# Time reversal in the hyperfine levels of hydrogen and deuterium: limits and scaling

**Problem.** An s electron ($S=1/2$) couples to a nuclear spin $I=1/2$ (hydrogen, $F=0,1$) or $I=1$ (deuterium, $F=1/2,3/2$). Construct the time-reversal operator and its square. Follow the consequences through the small and large regimes of magnetic field, anisotropy and temperature, and locate the crossovers.

## 1. The operator and its square

Angular momenta are in units of $\hbar$. In the Condon–Shortley basis $|jm\rangle$ the matrices of $J_x$ and $J_z$ are real and that of $J_y$ is imaginary. Let $K$ conjugate the components in this basis, and define

$$T=e^{-i\pi J_y}K.$$

$K$ reverses $J_y$ and the rotation reverses $J_x$ and $J_z$, so $T\mathbf JT^{-1}=-\mathbf J$ and $T|jm\rangle=c_m|j,-m\rangle$. Antilinearity gives $TJ_-=-J_+T$. Since $J_-|jm\rangle$ and $J_+|j,-m\rangle$ carry the same coefficient, $c_{m-1}=-c_m$. The state $|jj\rangle$ can be built from $2j$ up spins $1/2$, each of which rotates into a down spin with coefficient $+1$, so $c_j=1$. Therefore

$$\boxed{T|jm\rangle=(-1)^{j-m}|j,-m\rangle,\qquad T^2=(-1)^{j-m}(-1)^{j+m}=(-1)^{2j}.}$$

A phase factor in $T$ changes the first formula but leaves the square unchanged: $(e^{i\varphi}T)^2=e^{i\varphi}e^{-i\varphi}T^2=T^2$.

For $N$ electrons, conjugation of the spatial wave function squares to $+1$ and each spin contributes $-1$, so $T^2=(-1)^N$. Including the nuclear spin gives $T^2=(-1)^{N+2I}$. The Clebsch–Gordan coefficients are real, so the boxed result holds with $j=F$. Thus **$T^2=+1$ for hydrogen and $T^2=-1$ for deuterium**.

If $T^2=-1$, antiunitarity gives

$$\langle\psi|T\psi\rangle=\langle T^2\psi|T\psi\rangle=-\langle\psi|T\psi\rangle=0.$$

Every level of a Hamiltonian that commutes with $T$ then has even degeneracy (Kramers' theorem). A nondegenerate level, possible for $T^2=+1$, has $T\psi\propto\psi$ and hence $\langle S_z\rangle=-\langle S_z\rangle=0$.

## 2. Dimensional analysis

$T$ is dimensionless and contains no energy, length or mass. Its square alternates at each half step of $j$, so it has neither a limit nor a crossover as $j\to\infty$. The scales come from the Hamiltonian, for which we take the model

$$H=A\,\mathbf I\cdot\mathbf S+g\mu_BBS_z+\eta A\,(I_xS_x-I_yS_y).$$

Here $A>0$, $g>0$ and the anisotropy $\eta\ge0$ are assumed parameters, and the model has no nuclear Zeeman term. Products of two spin components are even under $T$ and $S_z$ is odd, so $TH(B)T^{-1}=H(-B)$.

At $B=\eta=0$ the levels $F=I\pm1/2$ lie at $AI/2$ and $-A(I+1)/2$, separated by $\Delta=A(I+1/2)$. At given $I$ and temperature $\Theta$, the dimensionless parameters are

$$x=\frac{g\mu_BB}{\Delta},\qquad \eta,\qquad t=\frac{k_B\Theta}{\Delta}.$$

Crossover fields and temperatures are therefore proportional to $A$.

## 3. Magnetic field at $\eta=0$

The projection $m$ of $\mathbf F$ is conserved. Put $u=m/(I+1/2)$ and write states as $|m_I,m_S\rangle$. For $|u|<1$, in the basis $|m-\tfrac12,\uparrow\rangle$, $|m+\tfrac12,\downarrow\rangle$ with Pauli matrices $\sigma$,

$$H=-\frac A4+\frac\Delta2\left[(u+x)\sigma_z+\sqrt{1-u^2}\,\sigma_x\right],$$

$$E_\pm=-\frac A4\pm\frac\Delta2f_u(x),\qquad f_u(x)=\sqrt{1+2ux+x^2}.$$

The two states with $u=\pm1$ belong to the upper branch, with $f_u=1+ux$.

For $|u|<1$ and $x>0$ the identity $f_u(x)=xf_u(1/x)$ converts the binomial expansion at small field into the one at large field:

$$f_u=1+ux+\tfrac12(1-u^2)x^2-\tfrac12u(1-u^2)x^3+O(x^4),$$

$$f_u=x+u+\frac{1-u^2}{2x}-\frac{u(1-u^2)}{2x^2}+O(x^{-3}).$$

The branch points $x=-u\pm i\sqrt{1-u^2}$ lie on the unit circle. The first series thus converges for $x<1$ and the second for $x>1$, which fixes the crossover at $B_*=\Delta/(g\mu_B)$.

**Hydrogen, $F=0$.** With $u=0$ the shift is $s=-\tfrac12A(f_0-1)$, so

$$s\simeq-\frac{Ax^2}{4}\left(1-\frac{x^2}{4}\right)\quad(x\ll1),\qquad s\simeq-\frac A2\left(x-1+\frac1{2x}\right)\quad(x\gg1).$$

The linear term at small field is absent, as $\langle S_z\rangle=0$ requires.

**Deuterium, $F=1/2$.** With $u=\pm1/3$ the Kramers doublet splits by $\delta=\tfrac12\Delta(f_{1/3}-f_{-1/3})$, so

$$\delta\simeq\frac{g\mu_BB}{3}\left(1-\frac{4x^2}{9}\right)\quad(x\ll1),\qquad \delta\simeq\frac A2\left(1-\frac4{9x^2}\right)\quad(x\gg1).$$

The linear and the saturated asymptotes meet at $x=1$.

## 4. Anisotropy at $B=0$

The perturbation equals $\tfrac12\eta A(I_+S_++I_-S_-)$ and commutes with $T$. Write $\varepsilon=E/A$.

**Hydrogen.** It connects $m=1$ with $m=-1$, giving

$$\varepsilon=-\tfrac34,\quad\tfrac14,\quad\tfrac14\pm\tfrac12\eta.$$

These four levels are distinct except at $\eta=0$ and $\eta=2$. A time-even term can therefore remove all degeneracy when $T^2=+1$.

**Deuterium.** The states $|1,\uparrow\rangle$, $|0,\downarrow\rangle$, $|-1,\uparrow\rangle$ form a closed block,

$$\frac HA=\begin{pmatrix}1/2&\eta/\sqrt2&0\\ \eta/\sqrt2&0&1/\sqrt2\\ 0&1/\sqrt2&-1/2\end{pmatrix}.$$

The three states with all projections reversed give the same matrix. Each root of

$$\left(\varepsilon-\tfrac12\right)^2(\varepsilon+1)=\tfrac12\eta^2\left(\varepsilon+\tfrac12\right)$$

is thus a doublet for every $\eta$, as $T^2=-1$ requires.

For $\eta\ll1$, setting $\varepsilon=-1+d$ gives $\tfrac94d\simeq-\tfrac14\eta^2$, and setting $\varepsilon=\tfrac12+d$ gives $d^2\simeq\tfrac13\eta^2(1+d/3)$. Hence

$$\varepsilon\simeq-1-\frac{\eta^2}9,\qquad \varepsilon\simeq\frac12\pm\frac\eta{\sqrt3}+\frac{\eta^2}{18}.$$

For $\eta\gg1$, setting $\varepsilon=-\tfrac12+d$ gives $\eta^2d\simeq1$, while the large roots obey $\varepsilon^2\simeq\tfrac12\eta^2[1+1/(2\varepsilon)]$. Hence

$$\varepsilon\simeq-\frac12+\frac1{\eta^2},\qquad \varepsilon\simeq\pm\frac\eta{\sqrt2}+\frac14.$$

Define the crossover $\eta_*$ as the value at which the first-order spread of the upper level equals $\Delta$. That spread is $\eta A$ for hydrogen and $2\eta A/\sqrt3$ for deuterium, so $\eta_*=1$ and $3\sqrt3/4$ respectively.

## 5. Temperature at $\eta=0$

For independent atoms in thermal equilibrium with partition function $Z$, define the susceptibility per atom as $\chi=k_B\Theta\,\partial_B^2\ln Z$ at $B=0$. For levels $E_0+E_1B+E_2B^2$ with zero-field Boltzmann probabilities $p$, the mean of $E_1$ vanishes and

$$\chi=\sum p\left(\frac{E_1^2}{k_B\Theta}-2E_2\right).$$

Part 3 gives $E_1=\pm g\mu_Bu/2$ and $E_2=\pm\chi_0(1-u^2)$, where $\chi_0=(g\mu_B)^2/(4\Delta)$. With $w=e^{-1/t}$,

$$\frac{\chi_{\rm H}}{\chi_0}=\frac{2(w/t+1-w)}{1+3w},\qquad \frac{\chi_{\rm D}}{\chi_0}=\frac{(1+10w)/t+16(1-w)}{9(1+2w)}.$$

For $t\ll1$, expansion in $w$ gives

$$\frac{\chi_{\rm H}}{\chi_0}\simeq2+2\left(\frac1t-4\right)w,\qquad \frac{\chi_{\rm D}}{\chi_0}\simeq\frac1{9t}+\frac{16}9+\frac89\left(\frac1t-6\right)w.$$

The singlet of hydrogen yields a plateau. The Kramers doublet of deuterium yields a Curie term $1/(9t)$, which exceeds the constant term for $t<1/16$.

For $t\gg1$, expansion in $1/t$ gives

$$\frac{\chi_{\rm H}}{\chi_0}\simeq\frac1t\left(1-\frac1{24t^2}\right),\qquad \frac{\chi_{\rm D}}{\chi_0}\simeq\frac1t\left(1-\frac4{81t^2}\right).$$

The leading term is the same for both signs of $T^2$. It meets the low-temperature asymptotes $2$ and $1/(9t)+16/9$ at $t=1/2$ in both cases.

On cooling, the susceptibility of hydrogen levels off at $2\chi_0$, while that of deuterium keeps rising with the Curie term of its Kramers doublet. The plot shows the full expressions for $\chi/\chi_0$ against $t$ at $B=\eta=0$, each atom scaled with its own $\Delta$ and $\chi_0$, together with the three asymptotes that cross at $t=1/2$. Above this crossover both curves merge into $1/t$, and the sign of $T^2$ no longer shows.

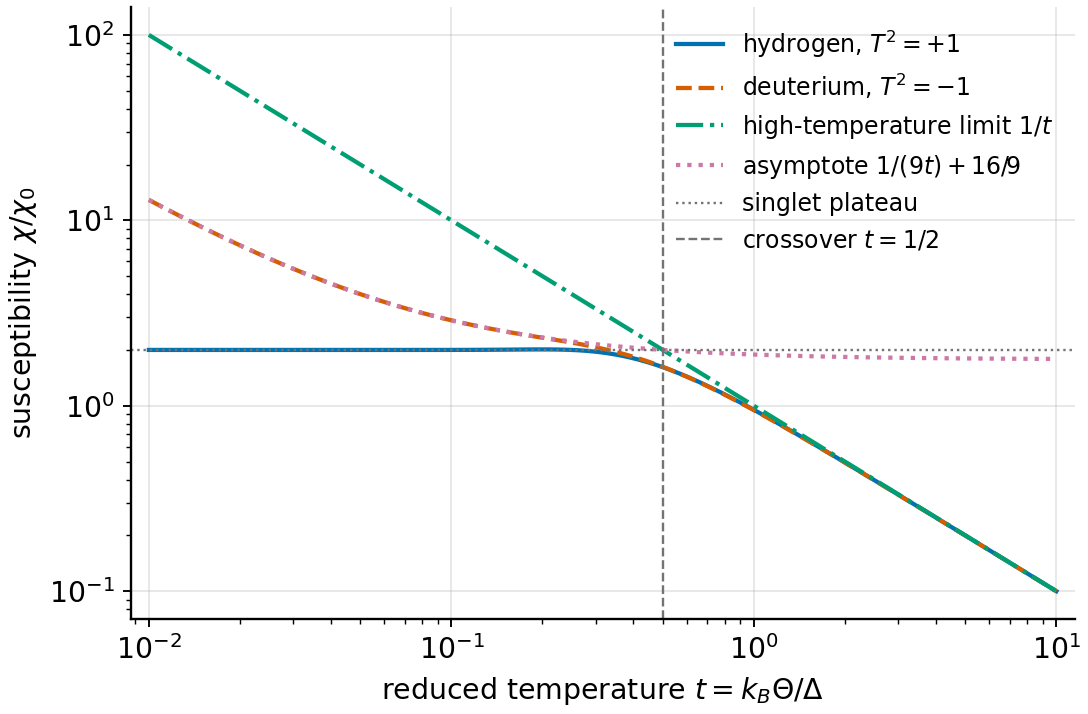

## 6. Numbers

Assume $g$ = 2, with $A/h$ = 1400 MHz for hydrogen and 220 MHz for deuterium, and a trial anisotropy $\eta_0$ = 0.01. The results belong to this model. Take the fields $B_1$ = 1 mT and $B_2$ = 1 T.

| Quantity | Hydrogen model | Deuterium model |
|---|---|---|
| $T^2$ | $+1$ | $-1$ |
| $\Delta/h$ (MHz) | 1400 | 330 |
| $B_*$ (mT) | 50.0 | 11.8 |
| $x$ at $B_1$ | 0.0200 | 0.0848 |
| $x$ at $B_2$ | 20.0 | 84.8 |
| $\eta_*$ | 1 | 1.30 |
| Spread of the upper level at $\eta_0$, $B=0$ (MHz) | 14 | 2.54 |
| $\Theta$ at $t=1/2$ (mK) | 33.6 | 7.92 |

At $\eta=0$, the field $B_1$ is below both crossovers. The hydrogen singlet shifts by $s/h$ = −139.91 kHz, against −139.92 kHz from the quadratic term. The deuterium doublet splits by $\delta/h$ = 9.301 MHz, against 9.331 MHz from the linear term.

The field $B_2$ is above both crossovers. There $s/h$ = −13.3 GHz, and $\delta/h$ = 109.993 MHz approaches the limit $A/(2h)$ = 110 MHz.

At zero field, the Curie term of the deuterium doublet exceeds the constant term of the susceptibility below 0.990 mK.